# The Lamb shift of a Markovian master equation and its temperature dependence

## 1. Premises and conventions

A system with a Hamiltonian $H_S$ of discrete spectrum is coupled to a bath:

$$H=H_S+H_B+V,\qquad V=\hbar\sum_\alpha A_\alpha\otimes B_\alpha=\hbar\sum_\alpha A_\alpha^\dagger\otimes B_\alpha^\dagger .$$

The sum is Hermitian; its single terms need not be. All frequencies are angular, and $\mathcal P$ denotes the Cauchy principal value. With $B_\alpha(s)=e^{iH_Bs/\hbar}B_\alpha e^{-iH_Bs/\hbar}$ and averages taken in the bath state $\rho_B$, define the correlation functions and their spectra:

$$C_{\alpha\beta}(s)=\langle B_\alpha^\dagger(s)B_\beta(0)\rangle,\qquad \gamma_{\alpha\beta}(\nu)=\int_{-\infty}^{\infty}ds\,e^{i\nu s}C_{\alpha\beta}(s).\tag{1}$$

- **P1, initial state.** The total state at $t=0$ is $\rho(0)\otimes\rho_B$, with $[H_B,\rho_B]=0$ and $\langle B_\alpha\rangle=0$.
- **P2, weak coupling.** The equation of motion of $\rho$ is kept to second order in $V$.
- **P3, short memory.** At each Bohr frequency $\omega$ of $H_S$, the integrals $\int_0^t ds\,e^{i\omega s}C_{\alpha\beta}(s)$ approach their limits on a time scale $\tau_B$. The resulting rates and shifts are much smaller than $1/\tau_B$, and $t\gg\tau_B$.
- **P4, secular condition.** Distinct Bohr frequencies differ by much more than these rates and shifts.
- **P5, regularity.** Each $\gamma_{\alpha\beta}(\nu)$ is Hölder continuous at the Bohr frequencies, and $|\gamma_{\alpha\beta}(\nu)|/(1+|\nu|)$ is integrable.

By P1 the bath is stationary, so $C_{\alpha\beta}(s)^*=C_{\beta\alpha}(-s)$. Hence $\gamma_{\alpha\beta}(\nu)$ is a Hermitian matrix.

## 2. The master equation

In the interaction picture $\dot\rho_{\rm tot}=-(i/\hbar)[V(t),\rho_{\rm tot}]$. Integrate once, insert the result on the right and trace over the bath. The first-order term vanishes because $\langle B_\alpha\rangle=0$, leaving

$$\dot\rho(t)=-\frac1{\hbar^2}\int_0^t ds\,\mathrm{Tr}_B\big[V(t),[V(t-s),\rho_{\rm tot}(t-s)]\big].$$

The states $\rho_{\rm tot}(t-s)$ and $\rho(t)\otimes\rho_B$ agree at zeroth order in $V$, so P2 allows the second to replace the first. P3 sends the upper limit to infinity. Expanding the commutators,

$$\dot\rho=\frac1{\hbar^2}\int_0^\infty ds\,\mathrm{Tr}_B\big\{V(t-s)\,\rho\otimes\rho_B\,V(t)-V(t)V(t-s)\,\rho\otimes\rho_B\big\}+\text{h.c.}\tag{2}$$

Let $\Pi(E)$ project on the eigenspace of $H_S$ with energy $E$, and set

$$A_\alpha(\omega)=\sum_{E'-E=\hbar\omega}\Pi(E)A_\alpha\Pi(E'),\qquad [H_S,A_\alpha(\omega)]=-\hbar\omega A_\alpha(\omega).$$

Write $A_\alpha^\dagger(\omega)$ for the adjoint of $A_\alpha(\omega)$. The two forms of $V$ become

$$V(t-s)=\hbar\sum_{\beta,\omega}e^{-i\omega(t-s)}A_\beta(\omega)\otimes B_\beta(t-s),\qquad V(t)=\hbar\sum_{\alpha,\omega'}e^{i\omega't}A_\alpha^\dagger(\omega')\otimes B_\alpha^\dagger(t).$$

By cyclicity of the trace and stationarity, both terms of (2) contain the bath factor $C_{\alpha\beta}(s)$. Therefore

$$\dot\rho=\sum_{\omega,\omega'}\sum_{\alpha,\beta}e^{i(\omega'-\omega)t}\,\Gamma_{\alpha\beta}(\omega)\big[A_\beta(\omega)\rho A_\alpha^\dagger(\omega')-A_\alpha^\dagger(\omega')A_\beta(\omega)\rho\big]+\text{h.c.},\tag{3}$$

$$\Gamma_{\alpha\beta}(\omega)=\int_0^\infty ds\,e^{i\omega s}C_{\alpha\beta}(s).$$

By P4 the terms with $\omega'\ne\omega$ average out while $\rho$ changes, and we drop them.

The symmetry of $C$ gives $\Gamma_{\beta\alpha}(\omega)^*=\int_{-\infty}^0 ds\,e^{i\omega s}C_{\alpha\beta}(s)$, so $\Gamma_{\alpha\beta}+\Gamma_{\beta\alpha}^*=\gamma_{\alpha\beta}$. Define the Hermitian matrix $S_{\alpha\beta}=(\Gamma_{\alpha\beta}-\Gamma_{\beta\alpha}^*)/2i$. Then

$$\Gamma_{\alpha\beta}=\tfrac12\gamma_{\alpha\beta}+iS_{\alpha\beta},\qquad \Gamma_{\beta\alpha}^*=\tfrac12\gamma_{\alpha\beta}-iS_{\alpha\beta}.\tag{4}$$

Exchange $\alpha$ and $\beta$ in the conjugate term of (3); it becomes $\Gamma_{\beta\alpha}^*[A_\beta\rho A_\alpha^\dagger-\rho A_\alpha^\dagger A_\beta]$. In the sum, $S$ cancels from the terms $A_\beta\rho A_\alpha^\dagger$ and forms a commutator in the others:

$$\dot\rho=-\frac i\hbar[H_{LS},\rho]+\sum_{\omega,\alpha,\beta}\gamma_{\alpha\beta}(\omega)\Big(A_\beta(\omega)\rho A_\alpha^\dagger(\omega)-\tfrac12\{A_\alpha^\dagger(\omega)A_\beta(\omega),\rho\}\Big),\tag{5}$$

$$H_{LS}=\hbar\sum_{\omega,\alpha,\beta}S_{\alpha\beta}(\omega)\,A_\alpha^\dagger(\omega)A_\beta(\omega).\tag{6}$$

This is the Lamb-shift Hamiltonian. It is Hermitian because $S$ is. It commutes with $H_S$ because $A_\beta(\omega)$ lowers the energy by $\hbar\omega$ and $A_\alpha^\dagger(\omega)$ restores it. In the Schrödinger picture (5) therefore holds with $H_S+H_{LS}$ in the commutator.

## 3. The principal-value formula

Invert (1): $C_{\alpha\beta}(s)=\frac1{2\pi}\int d\nu\,e^{-i\nu s}\gamma_{\alpha\beta}(\nu)$. The integral defining $\Gamma$ converges by P3, so by Abel's theorem it equals the limit $\eta\to0^+$ of the same integral with a factor $e^{-\eta s}$. For $\eta>0$ the time integral can be done first:

$$\int_0^\infty ds\,e^{i(\omega-\nu)s-\eta s}=\frac{\eta}{(\omega-\nu)^2+\eta^2}+i\,\frac{\omega-\nu}{(\omega-\nu)^2+\eta^2}.$$

Under P5 the Sokhotski–Plemelj theorem applies: the first kernel tends to $\pi\delta(\omega-\nu)$ and the second to $\mathcal P\,1/(\omega-\nu)$. Thus

$$\Gamma_{\alpha\beta}(\omega)=\tfrac12\gamma_{\alpha\beta}(\omega)+\frac i{2\pi}\,\mathcal P\!\int_{-\infty}^\infty d\nu\,\frac{\gamma_{\alpha\beta}(\nu)}{\omega-\nu}.$$

Comparison with (4) gives

$$\boxed{S_{\alpha\beta}(\omega)=\frac1{2\pi}\,\mathcal P\!\int_{-\infty}^{\infty}d\nu\,\frac{\gamma_{\alpha\beta}(\nu)}{\omega-\nu}}\tag{7}$$

The rates sample the spectrum at the Bohr frequencies, whereas the shift integrates over the whole spectrum. A transition with zero rate can therefore have a nonzero shift.

## 4. The rotating-wave model

Take a thermal bath of bosonic modes with frequencies $\nu_k>0$ and real couplings $g_k$:

$$H_S=\hbar\omega_0A^\dagger A,\quad H_B=\hbar\sum_k\nu_kb_k^\dagger b_k,\quad V=\hbar(A\otimes B^\dagger+A^\dagger\otimes B),\quad B=\sum_kg_kb_k.$$

This form of $V$, without terms $AB$ and $A^\dagger B^\dagger$, is a premise of the model. For an oscillator $A=a$, with $[a,a^\dagger]=1$. For a two-level system $A=\sigma_-=|g\rangle\langle e|$, with $\sigma_+=\sigma_-^\dagger$ and $\sigma_z=|e\rangle\langle e|-|g\rangle\langle g|$. In both cases $[H_S,A]=-\hbar\omega_0A$. Define

$$J(\nu)=\sum_kg_k^2\,\delta(\nu-\nu_k),\qquad n(\nu)=\frac1{e^{\hbar\nu/k_BT}-1},$$

with $J$ taken in the continuum limit and zero for $\nu\le0$.

Choose $A_1=A$, $B_1=B^\dagger$ and $A_2=A^\dagger$, $B_2=B$. Then $A_1$ has the single Bohr frequency $\omega_0$, and $A_2$ has $-\omega_0$. The thermal averages are $\langle b_k^\dagger b_l\rangle=n(\nu_k)\delta_{kl}$ and $\langle b_kb_l\rangle=0$. With $b_k(s)=b_ke^{-i\nu_ks}$,

$$C_{11}(s)=\int_0^\infty d\nu\,J(n+1)\,e^{-i\nu s},\qquad C_{22}(s)=\int_0^\infty d\nu\,Jn\,e^{i\nu s},\qquad C_{12}=C_{21}=0.$$

The cross correlations vanish, so (3) has no terms with $\omega'\neq\omega$, and P4 is not needed here. The spectra (1) are

$$\gamma_{11}(\nu)=2\pi J(\nu)[n(\nu)+1],\qquad \gamma_{22}(\nu)=2\pi J(-\nu)\,n(-\nu).$$

They give the emission rate $\kappa_\downarrow=\gamma_{11}(\omega_0)=2\pi J(\omega_0)[n(\omega_0)+1]$ and the absorption rate $\kappa_\uparrow=\gamma_{22}(-\omega_0)=2\pi J(\omega_0)n(\omega_0)$.

Introduce a vacuum integral and a thermal integral:

$$\Delta_0=\mathcal P\!\int_0^\infty d\nu\,\frac{J(\nu)}{\omega_0-\nu},\qquad \Delta_T=\mathcal P\!\int_0^\infty d\nu\,\frac{J(\nu)n(\nu)}{\omega_0-\nu}.\tag{8}$$

Formula (7) gives $S_{11}(\omega_0)=\Delta_0+\Delta_T$. For the second channel substitute $\nu\to-\nu$:

$$S_{22}(-\omega_0)=\mathcal P\!\int_{-\infty}^0d\nu\,\frac{J(-\nu)n(-\nu)}{-\omega_0-\nu}=\mathcal P\!\int_0^\infty d\nu\,\frac{J(\nu)n(\nu)}{\nu-\omega_0}=-\Delta_T.$$

Equation (6) becomes

$$H_{LS}=\hbar(\Delta_0+\Delta_T)A^\dagger A-\hbar\Delta_TAA^\dagger=\hbar\Delta_0A^\dagger A-\hbar\Delta_T[A,A^\dagger].\tag{9}$$

Temperature thus enters through the commutator $[A,A^\dagger]$.

**Oscillator.** Here $H_{LS}=\hbar\Delta_0a^\dagger a-\hbar\Delta_T$. The thermal term moves all levels equally and drops out of (5). The frequency shift is independent of temperature:

$$\boxed{\Delta_{\rm osc}=\mathcal P\!\int_0^\infty d\nu\,\frac{J(\nu)}{\omega_0-\nu}}\tag{10}$$

**Two-level system.** Here $[\sigma_-,\sigma_+]=-\sigma_z$, so $H_{LS}=\hbar\Delta_0\sigma_+\sigma_-+\hbar\Delta_T\sigma_z$. The upper level moves by $\hbar(\Delta_0+\Delta_T)$ and the lower by $-\hbar\Delta_T$. The transition frequency shifts by

$$\boxed{\Delta_{\rm TLS}=\Delta_0+2\Delta_T=\mathcal P\!\int_0^\infty d\nu\,\frac{J(\nu)\,[2n(\nu)+1]}{\omega_0-\nu}}\tag{11}$$

**Mean amplitudes.** A jump operator $L$ with rate $\kappa$ in (5) adds $\frac\kappa2\langle L^\dagger[A,L]+[L^\dagger,A]L\rangle$ to $d\langle A\rangle/dt$. Emission ($L=A$) adds $-\frac12\kappa_\downarrow\langle A\rangle$ for both systems. Absorption ($L=A^\dagger$) adds $+\frac12\kappa_\uparrow\langle a\rangle$ for the oscillator and $-\frac12\kappa_\uparrow\langle\sigma_-\rangle$ for the two-level system. In the Schrödinger picture,

$$\frac{d\langle a\rangle}{dt}=-\big[i(\omega_0+\Delta_{\rm osc})+\pi J(\omega_0)\big]\langle a\rangle,$$

$$\frac{d\langle\sigma_-\rangle}{dt}=-\big[i(\omega_0+\Delta_{\rm TLS})+\pi J(\omega_0)\{2n(\omega_0)+1\}\big]\langle\sigma_-\rangle.$$

So (10) and (11) are the shifts of the frequencies at which the mean amplitudes oscillate.

## 5. Two checks

**Stationary perturbation theory.** Take discrete modes, none resonant, with occupations $N_k$. Oscillator level $m$ can emit into mode $k$, with squared matrix element $\hbar^2g_k^2m(N_k+1)$ and energy denominator $\hbar(\omega_0-\nu_k)$. It can absorb, with $\hbar^2g_k^2(m+1)N_k$ and the opposite denominator. To second order,

$$E_m^{(2)}=\hbar\sum_kg_k^2\,\frac{m(N_k+1)-(m+1)N_k}{\omega_0-\nu_k}=\hbar\sum_kg_k^2\,\frac{m-N_k}{\omega_0-\nu_k}.$$

The occupations cancel from the level spacing. In a two-level system $|e\rangle$ cannot absorb, so the numerator is $N_k+1$ for $|e\rangle$ and $-N_k$ for $|g\rangle$. The difference is $2N_k+1$. Thermal averaging reproduces (10) and (11).

**The oscillator to all orders in the coupling.** The Heisenberg equations $\dot a=-i\omega_0a-i\sum_kg_kb_k$ and $\dot b_k=-i\nu_kb_k-ig_ka$ are linear. Solve the second, insert it in the first and use $\langle b_k(0)\rangle=0$:

$$\frac{d\langle a(t)\rangle}{dt}=-i\omega_0\langle a(t)\rangle-\int_0^tds\,C_0(s)\langle a(t-s)\rangle,\qquad C_0(s)=\int_0^\infty d\nu\,J(\nu)e^{-i\nu s}.$$

Temperature does not appear, and neither P2 nor P3 was used. For $\mathrm{Im}\,z>0$ the Laplace transform is

$$\int_0^\infty dt\,e^{izt}\langle a(t)\rangle=\frac{i\langle a(0)\rangle}{z-\omega_0-\Sigma(z)},\qquad \Sigma(z)=\int_0^\infty d\nu\,\frac{J(\nu)}{z-\nu}.\tag{12}$$

To second order the pole lies at $\omega_0+\Sigma(\omega_0+i0)=\omega_0+\Delta_0-i\pi J(\omega_0)$, in agreement with Section 4.

## 6. Temperature dependence of the two-level shift

**Resonant part and remainder.** Write $n(\nu)=n(\omega_0)+[n(\nu)-n(\omega_0)]$ in (11):

$$\Delta_{\rm TLS}=[2n(\omega_0)+1]\Delta_0+2R,\qquad R=\int_0^\infty d\nu\,J(\nu)\,\frac{n(\nu)-n(\omega_0)}{\omega_0-\nu}.\tag{13}$$

The pole has been removed. Since $n$ decreases with $\nu$, the difference quotient is positive, and $R>0$ for $T>0$.

**Transition below the continuum.** Let $J$ vanish below an edge $\nu_c>\omega_0$. Both rates are then zero. Every denominator in (8) is negative and $0\le n(\nu)\le n(\nu_c)$, so

$$\Delta_0<0,\qquad 1\le\frac{\Delta_{\rm TLS}}{\Delta_0}\le2n(\nu_c)+1.\tag{14}$$

For $k_BT\ll\hbar\nu_c$ the thermal part therefore falls at least as fast as $e^{-\hbar\nu_c/k_BT}$.

**High temperature.** Assume that $\int_0^\infty d\nu\,J/\nu$ is finite. With $y=\hbar\nu/2k_BT$ we have $2n+1=\coth y$. The function $\coth y-1/y$ lies between 0 and 1 and its slope between 0 and 1/3, so its contribution to (11) stays bounded as $T\to\infty$. In the term $1/y$ use

$$\frac1{\nu(\omega_0-\nu)}=\frac1{\omega_0}\Big(\frac1\nu+\frac1{\omega_0-\nu}\Big).$$

The leading term is linear in temperature:

$$\Delta_{\rm TLS}=\frac{2k_BT}{\hbar\omega_0}\Big[\Delta_0+\int_0^\infty d\nu\,\frac{J(\nu)}\nu\Big]+O(T^0).\tag{15}$$

## 7. Illustration: an emitter near the band edge of a Si photonic crystal

**Band edge.** Take a one-dimensional model crystal, with waves travelling normal to alternating layers of vacuum and lossless Si of constant index $r=\sqrt{\varepsilon_r}$. The thicknesses are $d$ and $d/r$, so both layers have the phase $\varphi=\nu d/c$. Across a Si layer, the pair formed by the electric field and $c/\nu$ times its spatial derivative is multiplied by

$$\begin{pmatrix}\cos\varphi&r^{-1}\sin\varphi\\-r\sin\varphi&\cos\varphi\end{pmatrix},$$

and across a vacuum layer by the same matrix with $r=1$. By Bloch's theorem, half the trace of the product equals $\cos K\Lambda$, with wave number $K$ and period $\Lambda$:

$$\cos K\Lambda=\cos^2\varphi-\tfrac12(r+r^{-1})\sin^2\varphi.$$

The first gap is bounded by $\cos K\Lambda=-1$, that is, $|\cos\varphi|=(r-1)/(r+1)$. Its edges are

$$\nu_\pm=\frac cd\Big[\frac\pi2\pm\arcsin\frac{r-1}{r+1}\Big],\qquad \nu_c\equiv\nu_+.$$

**Spectral density.** At the upper edge the left side of the dispersion relation is quadratic in $q=K-\pi/\Lambda$, and the right side rises linearly in $\nu-\nu_c$. Hence $\nu=\nu_c+Dq^2$ with $D>0$ near the edge. As the model bath we take this single parabolic branch, continued to all $q$, with a constant coupling $g_k^2=G/\ell$ in a crystal of length $\ell$. Then, for $\nu>\nu_c$,

$$J(\nu)=\frac G{2\pi}\int_{-\infty}^{\infty}dq\,\delta(\nu-\nu_c-Dq^2)=\frac{\Omega^{3/2}}{\pi\sqrt{\nu-\nu_c}},\qquad \Omega^{3/2}=\frac G{2\sqrt D},$$

and $J=0$ below the edge.

**Shifts.** Let $\xi=\omega_0-\nu_c$; P5 requires $\xi\ne0$. Substituting $\nu=\nu_c+u^2$,

$$\Delta_0=\frac{2\Omega^{3/2}}\pi\,\mathcal P\!\int_0^\infty\frac{du}{\xi-u^2}=\begin{cases}-\Omega^{3/2}/\sqrt{|\xi|},&\xi<0,\\0,&\xi>0.\end{cases}\tag{16}$$

The first case is an arctangent integral. In the second, the antiderivative is proportional to $\ln|(\sqrt\xi+u)/(\sqrt\xi-u)|$. It vanishes at both ends, and its divergences on the two sides of the pole cancel in the principal value. The same substitution gives

$$R=\frac{2\Omega^{3/2}}\pi\int_0^\infty du\,\frac{n(\nu_c+u^2)-n(\omega_0)}{\xi-u^2},\qquad \int_0^\infty d\nu\,\frac{J(\nu)}\nu=\frac{\Omega^{3/2}}{\sqrt{\nu_c}}.\tag{17}$$

**Range of validity.** The vacuum correlation function is $C_0(s)=\Omega^{3/2}e^{-i\nu_cs}/\sqrt{i\pi s}$. The ratio of $\int_0^tds\,e^{i\omega_0s}C_0(s)$ to its limit is therefore a function of $\xi t$, which sets $\tau_B\sim1/|\xi|$. The factor $n(\nu)$ varies on the scale of the smaller of $k_BT/\hbar$ and $\nu_c$, and adds no longer time when both exceed $|\xi|$. P3 then requires

$$[2n(\nu_c)+1]\,\lambda\ll1,\qquad \lambda=(\Omega/|\xi|)^{3/2}.$$

For the oscillator in the gap, (12) gives the next order. Its pole $z=\omega_0+\Delta$ obeys $\Delta=-\Omega^{3/2}/\sqrt{|\xi|-\Delta}$, so $\Delta=\Delta_0[1-\lambda/2+O(\lambda^2)]$.

**Numbers.** For Si take the compiled room-temperature static dielectric constant $\varepsilon_r$ = 11.7 (Ioffe Institute), held fixed in the model at all frequencies and temperatures. Vacuum layers of 0.1 mm go with Si layers of 0.0292 mm. The gap extends from $\nu_-/2\pi$ = 0.473 THz to $\nu_c/2\pi$ = 1.026 THz, and $\hbar\nu_c/k_B$ = 49.2 K.

Assume a coupling $\Omega/2\pi$ = 50 MHz; the shifts below belong to this model bath and this assumed value. Place the emitter at $|\xi|/2\pi$ = 5 GHz from the edge, either in the gap or in the band. Then $\lambda$ = 0.00100.

By (10) and (16), the oscillator shift $\Delta_{\rm osc}/2\pi$ is −5 MHz in the gap and zero in the band, at every temperature. The pole of (12) differs from the gap value by the fraction 5.0 × 10⁻⁴. Equations (13), (16) and (17) give the two-level shifts:

| $T$ (K) | $n(\nu_c)$ | $\Delta_{\rm TLS}/2\pi$ in the gap (MHz) | $\Delta_{\rm TLS}/2\pi$ in the band (MHz) |
|---|---|---|---|
| 10 | 0.00732 | −5.06 | 0.0126 |
| 30 | 0.240 | −7.16 | 0.264 |
| 100 | 1.57 | −19.5 | 1.30 |
| 300 | 5.61 | −57.2 | 4.17 |

In every row $k_BT/\hbar$ exceeds $|\xi|$. At 300 K the ratio $|\Delta_{\rm TLS}/\xi|$ in the gap is 0.011, and $(\kappa_\downarrow+\kappa_\uparrow)/|\xi|$ in the band is 0.024; both are small, as P3 requires. At that temperature the linear term of (15) gives −57.0 MHz in the gap and 4.23 MHz in the band.

In the band $\Delta_0=0$, so the two-level shift is the positive thermal remainder $2R$. In the gap both rates vanish, yet at 300 K the two-level transition is lowered 11.4 times as far as that of the oscillator, within the upper bound of 12.2 set by (14).

At what temperature does the two-level system part from the oscillator? The figure shows both shifts in the gap against $T$, at $|\xi|/2\pi$ = 5 GHz and in units of the vacuum shift, $\Delta_0/2\pi$ = −5 MHz. They agree while $T$ is far below $\hbar\nu_c/k_B$ = 49.2 K; on warming, the two-level ratio rises, stays just under the upper bound (14), and approaches the linear term of (15) above that temperature.

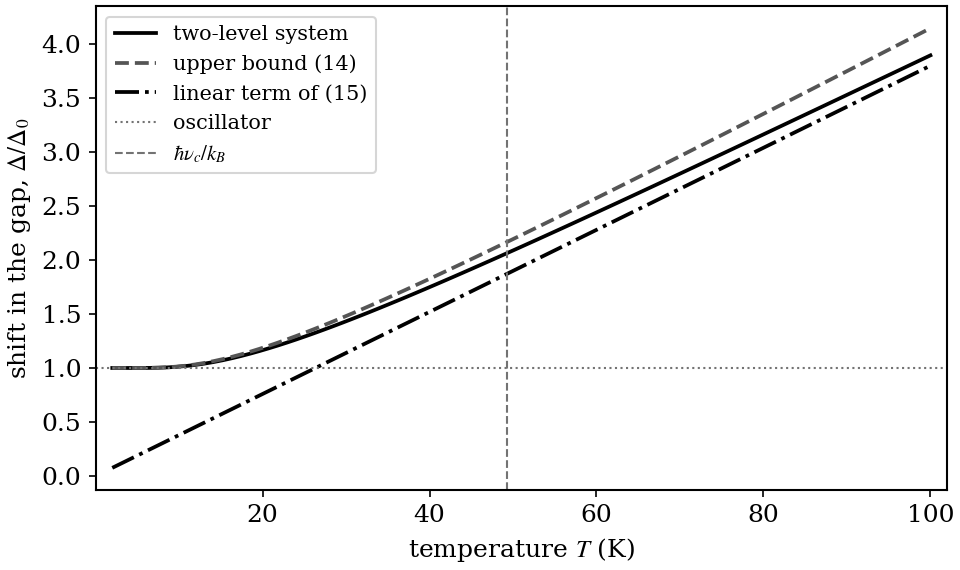

